Dear colleague,

Here is the derivation of the fraction of spheres that an ultrafiltration membrane holds back by geometry, for an idealised model of hard spheres that follow the undisturbed flow and feel no force from the wall other than that of contact. Let $c_f$ be the number of spheres per unit volume in the feed directly at the membrane face, and $c_p$ the number per unit volume in the mixed permeate. I define the sieving coefficient $S$ and the rejection $R$ by

$$S=\frac{c_p}{c_f},\qquad R=1-S. \tag{1}$$

The spheres have radius $a$ and the pores radius $b$; both are radii, not diameters. I write $\lambda=a/b$ for their ratio. The plan is to count the water and the spheres that pass through one pore in unit time and to divide the second count by the first.

## Premises

1. **Pores.** The membrane contains identical straight cylindrical pores of radius $b$ and length $L$, and nothing bypasses them. The coordinate $z$ runs along a pore from the feed side, and $r$ is the distance from its axis.
2. **Water.** The liquid is incompressible and Newtonian, with viscosity $\eta$. Its flow is steady, laminar and fully developed over the whole pore length, with no slip at the wall. The pressure, with any gravitational part included in it, falls by $\Delta p>0$ along the pore.
3. **Spheres.** The particles are rigid spheres, so dilute that they do not interact with each other. They cannot overlap the wall, but they are otherwise neither attracted nor repelled by it, and they do not stick to it.
4. **Motion.** The centre of a sphere moves with the velocity that the undisturbed water has at that point. The spheres do not alter the flow, and transport by diffusion is left out.
5. **Entrance.** The feed at the membrane face is held uniform at $c_f$. At the pore entrance the number density of centres equals $c_f$ at every position a sphere can occupy. Spheres that are turned away return to the feed and are carried off, so they form no cake and block no pore.

These five premises are the range of validity of what follows.

## Step 1. The flow of water

Fully developed flow has a single velocity component $u(r)$, directed along $z$. The inertial term of the Navier–Stokes equation is then $u\,\partial u/\partial z$, which vanishes because $u$ does not depend on $z$. The transverse components of the equation say that the pressure $p$ is constant over each cross-section, and the axial component reads

$$\frac{\eta}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{dp}{dz}=-\frac{\Delta p}{L}. \tag{2}$$

The last equality holds because the left side is independent of $z$ and the pressure gradient is independent of $r$, so both equal one constant. Multiplying by $r/\eta$ and integrating once gives

$$r\frac{du}{dr}=-\frac{\Delta p}{2\eta L}\,r^2+C.$$

A nonzero $C$ would add a term $C\ln r$ to the velocity, which diverges on the axis, so $C=0$. A second integration, with the no-slip condition $u(b)=0$, gives the Poiseuille profile

$$u(r)=\frac{\Delta p}{4\eta L}\,(b^2-r^2). \tag{3}$$

A ring between $r$ and $r+dr$ has area $2\pi r\,dr$. The volume passing through the pore per unit time is therefore

$$Q=\int_0^b u\,2\pi r\,dr=\frac{\pi\Delta p}{2\eta L}\left(\frac{b^4}{2}-\frac{b^4}{4}\right)=\frac{\pi b^4\Delta p}{8\eta L}. \tag{4}$$

In terms of the mean velocity $U=Q/(\pi b^2)$, the profile becomes

$$u(r)=2U\left(1-\frac{r^2}{b^2}\right),\qquad U=\frac{b^2\Delta p}{8\eta L}. \tag{5}$$

The water on the axis thus moves at twice the mean velocity.

## Step 2. Where the centres can be

A centre at distance $r$ from the axis lies a distance $b-r$ from the nearest point of the wall. By premise 3 this distance must be at least $a$. For $a<b$ the centres are therefore confined to the disc $r\le b-a$, while the water uses the whole cross-section. The accessible fraction of the area is

$$\Phi=\frac{\pi(b-a)^2}{\pi b^2}=(1-\lambda)^2. \tag{6}$$

Let $n(r,z)$ be the number density of centres. Premise 5 sets $n=c_f$ on the accessible disc at $z=0$, and $n=0$ outside it. This is the distribution that Boltzmann's law gives in equilibrium for a potential energy that is zero at allowed positions and infinite at forbidden ones; premise 5 carries it over to the flowing system.

By premise 4 the flux density of centres is $nu$, directed along the pore. Since no sphere is lost to the wall, conservation of particles in the steady state requires $\partial(nu)/\partial z=0$. The velocity is independent of $z$ and positive on the accessible disc, so $n$ keeps its entrance value along each streamline:

$$n=\begin{cases}c_f, & r\le b-a,\\ 0, & b-a<r\le b.\end{cases} \tag{7}$$

Averaged over the whole pore volume, the concentration is consequently $\Phi c_f$. To find the permeate concentration we must weight each position by the rate at which it delivers liquid.

## Step 3. The flow of spheres and the rejection

The number of spheres crossing a section of the pore per unit time is the integral of $nu$. With (5) and (7),

$$\dot N=\int_0^{b-a}c_f\,2U\left(1-\frac{r^2}{b^2}\right)2\pi r\,dr.$$

Substitute $x=r/b$, so that the upper limit becomes $1-\lambda$, and use $Q=\pi b^2U$:

$$\dot N=4c_fQ\int_0^{1-\lambda}(x-x^3)\,dx=c_fQ\left[2(1-\lambda)^2-(1-\lambda)^4\right]. \tag{8}$$

In a time $t$, a membrane with $M$ pores delivers $M\dot Nt$ spheres in a volume $MQt$. Hence $c_p=\dot N/Q$, and definition (1) gives

$$S=2(1-\lambda)^2-(1-\lambda)^4=\Phi(2-\Phi). \tag{9}$$

The rejection is then a perfect square, $R=1-2\Phi+\Phi^2=(1-\Phi)^2$. For $a=b$ the accessible disc shrinks to a point, which carries no flux. For $a>b$ no position satisfies $b-r\ge a$, so no sphere enters. Together these cases give the result:

$$\boxed{R=\begin{cases}\left[1-\left(1-\dfrac{a}{b}\right)^2\right]^2, & a<b,\\[2ex] 1, & a\ge b.\end{cases}} \tag{10}$$

Do not continue the first line beyond $a=b$, because the integral (8) presupposes a positive radius $b-a$. Pressure, viscosity and pore length enter $\dot N$ and $Q$ through the same factor $U$ and cancel in the quotient, as does the number of pores. Within the premises, the rejection is fixed by the ratio $a/b$.

## Step 4. What the two factors mean

You can recover the result by a second argument, which also explains the square. Use the variable $s=r^2/b^2$. Equal intervals of $s$ contain equal areas, and the velocity $u=2U(1-s)$ is linear in $s$. The area average of the velocity over any interval of $s$ is therefore its value at the midpoint of that interval.

The accessible disc is the interval from $0$ to $\Phi$, with midpoint $\Phi/2$. The mean speed of the spheres in the pore is thus

$$V=2U\left(1-\frac{\Phi}{2}\right)=(2-\Phi)\,U. \tag{11}$$

It lies between $U$ and $2U$, because the centres are kept out of the slow water near the wall. Equation (9) now reads $S=\Phi\,V/U$, the accessible fraction of the area times the ratio of sphere speed to water speed. The first factor comes from premises 3 and 5; the second needs premises 2 and 4 as well. If you replaced premise 4 by the assumption that every sphere travels at $U$, the same counting would give $S=\Phi$, which is smaller by the factor $2-\Phi$.

The excluded ring is the interval from $\Phi$ to $1$. It occupies a fraction $1-\Phi$ of the area, and its mean velocity, taken at the midpoint $(1+\Phi)/2$, is $(1-\Phi)U$. It therefore carries a fraction $(1-\Phi)^2$ of the water. That water arrives free of centres, while the rest arrives at the feed concentration, so this fraction is the rejection, in agreement with (10).

## Step 5. The shape of the curve

For $\lambda<1$, equation (10) can be written as $R=\lambda^2(2-\lambda)^2$, whose derivative is

$$\frac{dR}{d\lambda}=4\lambda(1-\lambda)(2-\lambda). \tag{12}$$

This is positive for $0<\lambda<1$, so the rejection rises monotonically from $0$ to $1$. For small spheres the leading term is $R\simeq4\lambda^2$: the excluded ring has relative area $2\lambda$ and relative speed $2\lambda$, each to first order. At $\lambda=1$ the derivative vanishes, so the curve joins the constant $R=1$ with continuous slope.

For spheres close to the pore size, the convenient variable is the relative gap $\varepsilon=1-\lambda=(b-a)/b$. In this variable, and with the log reduction value defined as $\mathrm{LRV}=-\log_{10}S$,

$$S=2\varepsilon^2-\varepsilon^4,\qquad \mathrm{LRV}=-\log_{10}\left(2\varepsilon^2-\varepsilon^4\right). \tag{13}$$

As the gap closes, $S/(2\varepsilon^2)=1-\varepsilon^2/2$ tends to one. The accessible area is then $\varepsilon^2$ of the total, and the spheres within it move at nearly the axial speed $2U$. In this limit, halving the gap divides the number of transmitted spheres by four.

## Step 6. From a measured passage to a pore radius

Because the curve is monotonic, each value $0<S<1$ belongs to a single ratio $\lambda$. Both $1-\Phi$ and $1-\lambda$ are positive, so we take positive square roots twice: first $1-\Phi=\sqrt{1-S}$, and then $1-\lambda=\sqrt{\Phi}$. Solving for the pore radius gives

$$b=\frac{a}{1-\sqrt{1-\sqrt{1-S}}}. \tag{14}$$

To see how errors propagate, define the sensitivity $\kappa=-d\ln S/d\ln\lambda$. From (13) we have $dS/d\varepsilon=4\varepsilon(1-\varepsilon^2)$, and $d\varepsilon=-d\lambda$, so

$$\kappa=\frac{\lambda}{S}\frac{dS}{d\varepsilon}=\frac{4(1-\varepsilon)(1-\varepsilon^2)}{\varepsilon\,(2-\varepsilon^2)}. \tag{15}$$

This grows as $2/\varepsilon$ when the gap closes. Since $d\ln\lambda=d\ln a-d\ln b$, small changes obey

$$d\ln b=d\ln a+\frac{d\ln S}{\kappa}. \tag{16}$$

To first order, a relative error in your concentration ratio reaches the inferred pore radius divided by $\kappa$. A relative error in the sphere radius reaches it undiminished. Conversely, if you predict $S$ from known radii, a relative error in either radius is multiplied by $\kappa$.

## Step 7. A lot with a spread of radii

Let the feed contain a normalised number distribution of radii $f(a)$ with mean $a_0$, and let the concentrations count spheres of all sizes equally. By premise 3 each size passes independently of the others. The sieving coefficient of the whole lot is therefore

$$\bar S=\int_0^b f(a)\,S(a/b)\,da, \tag{17}$$

where the integral stops at $b$ because larger spheres do not pass.

Regard $S$ as a function of $\varepsilon$, equal to zero for $\varepsilon\le0$. Its slope is continuous at $\varepsilon=0$, and its second derivative for positive gaps, $4(1-3\varepsilon^2)$, is positive up to $\varepsilon=1/\sqrt3$. The function is thus convex for all $\varepsilon<1/\sqrt3$. If every sphere in the lot has $a>(1-1/\sqrt3)\,b$, Jensen's inequality gives $\bar S\ge S(a_0/b)$, since $\varepsilon$ is linear in $a$. Such a lot passes at least as readily as spheres that all have its mean radius.

For a closed form, take the radii to be uniformly distributed between $a_0-w$ and $a_0+w$, with $w<a_0$. The gap is then uniform between $\varepsilon_0-\delta$ and $\varepsilon_0+\delta$, where $\varepsilon_0=1-a_0/b$ and $\delta=w/b$. Integrating (13) gives

$$\bar S=\frac{G(\varepsilon_0+\delta)-G(\varepsilon_0-\delta)}{2\delta},\qquad G(\varepsilon)=\begin{cases}\tfrac23\varepsilon^3-\tfrac15\varepsilon^5, & \varepsilon>0,\\ 0, & \varepsilon\le0.\end{cases} \tag{18}$$

If all the spheres fit, so that $\delta\le\varepsilon_0$, expanding the powers yields

$$\bar S=2\varepsilon_0^2-\varepsilon_0^4+\tfrac23\,\delta^2\left(1-3\varepsilon_0^2\right)-\tfrac15\,\delta^4. \tag{19}$$

If the mean radius equals the pore radius, then $\varepsilon_0=0$ and (18) gives $\bar S=\delta^2/3-\delta^4/10$. The smaller half of the lot then supplies the whole permeate count.

## Numerical illustration

Take model spheres of radius 9 nm, at a feed concentration of 10¹⁰ cm⁻³ and a pressure drop of 100 kPa. I assume that the five premises hold. For the model membrane I assume a pore radius of 10 nm and a pore length of 1000 nm, and for the water I assume a viscosity of 0.001 Pa s. The results below belong to this model.

The size ratio is 0.90, and the centres are confined to a disc of radius 1.0 nm. By (6), that disc is 1 % of the pore cross-section. Equation (5) gives a mean water speed of 1.25 mm/s. By (11) the spheres move 1.99 times as fast, at 2.49 mm/s.

The product of the area fraction and the speed ratio is the sieving coefficient, 0.0199. The rejection (10) is therefore **98.01 %**, the log reduction value is 1.70, and the permeate contains 1.99 × 10⁸ spheres per cm³.

The sensitivity (15) is 17.9. If you use the measured passage to infer the pore radius, an assumed error of 10 % in $S$ produces, to first order, an error of 0.56 % in $b$.

Now give the spheres a uniform spread with an assumed half-width of 0.5 nm. The table compares spheres of a single size with such a lot, for the radius above and for neighbouring radii on the same membrane.

| Radius $a_0$ (nm) | $a_0/b$ | $R$, single size | $S$, single size | $\bar S$, with spread |
|---|---|---|---|---|
| 8 | 0.80 | 0.9216 | 0.0784 | 0.0799 |
| 9 | 0.90 | 0.9801 | 0.0199 | 0.0215 |
| 9.4 | 0.94 | 0.9928 | 0.00719 | 0.00883 |
| 9.8 | 0.98 | 0.9992 | 8.00 × 10⁻⁴ | 0.00228 |
| 10 | 1 | 1 | 0 | 8.33 × 10⁻⁴ |

The spread raises the passage in every row, as Jensen's inequality requires. At a mean radius of 9 nm it does so by a factor of 1.08, and at 9.8 nm by a factor of 2.85. If you inserted the latter passage into (14) as though all the spheres had the mean radius, you would infer a pore radius of 10.14 nm in place of 10 nm. When the mean radius equals the pore radius, spheres of a single size are rejected completely, whereas the lot with a spread has a log reduction value of 3.08.

The sieving coefficient is plotted on a logarithmic axis against the mean radius $a_0$, for spheres of a single size from (13) and for the lot from (18), with $b$ = 10 nm and $w$ = 0.5 nm held fixed. The two curves nearly coincide while the gap $b-a_0$ is large compared with $w$, and they separate widely beyond $a_0=b-w$, where the largest spheres of the lot no longer fit. As $a_0$ approaches $b$, the passage of the single size falls to zero, while that of the lot falls only to 8.33 × 10⁻⁴.

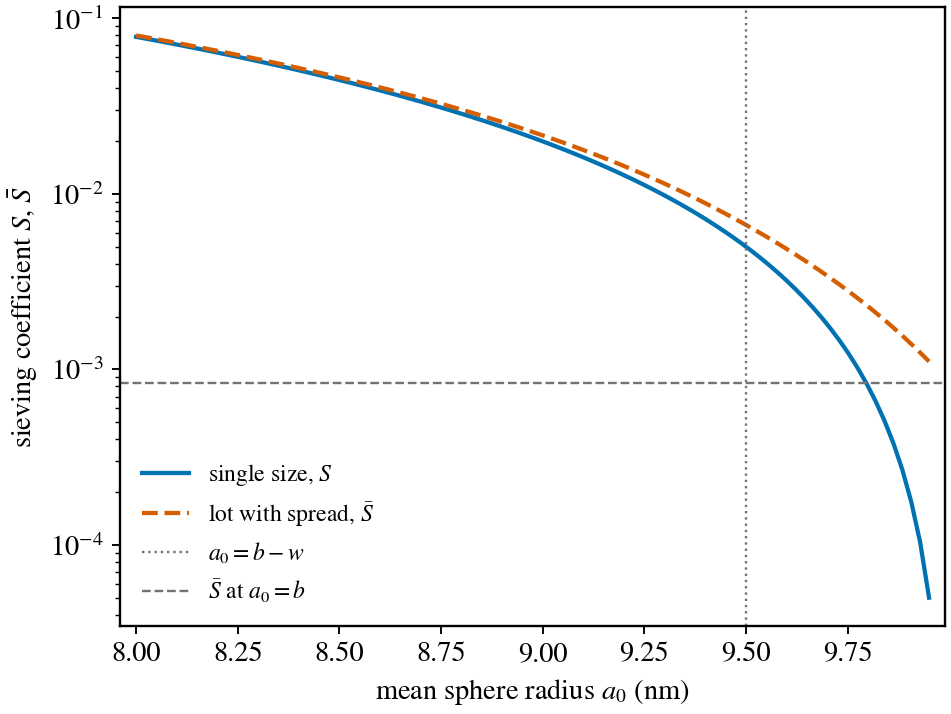

With best wishes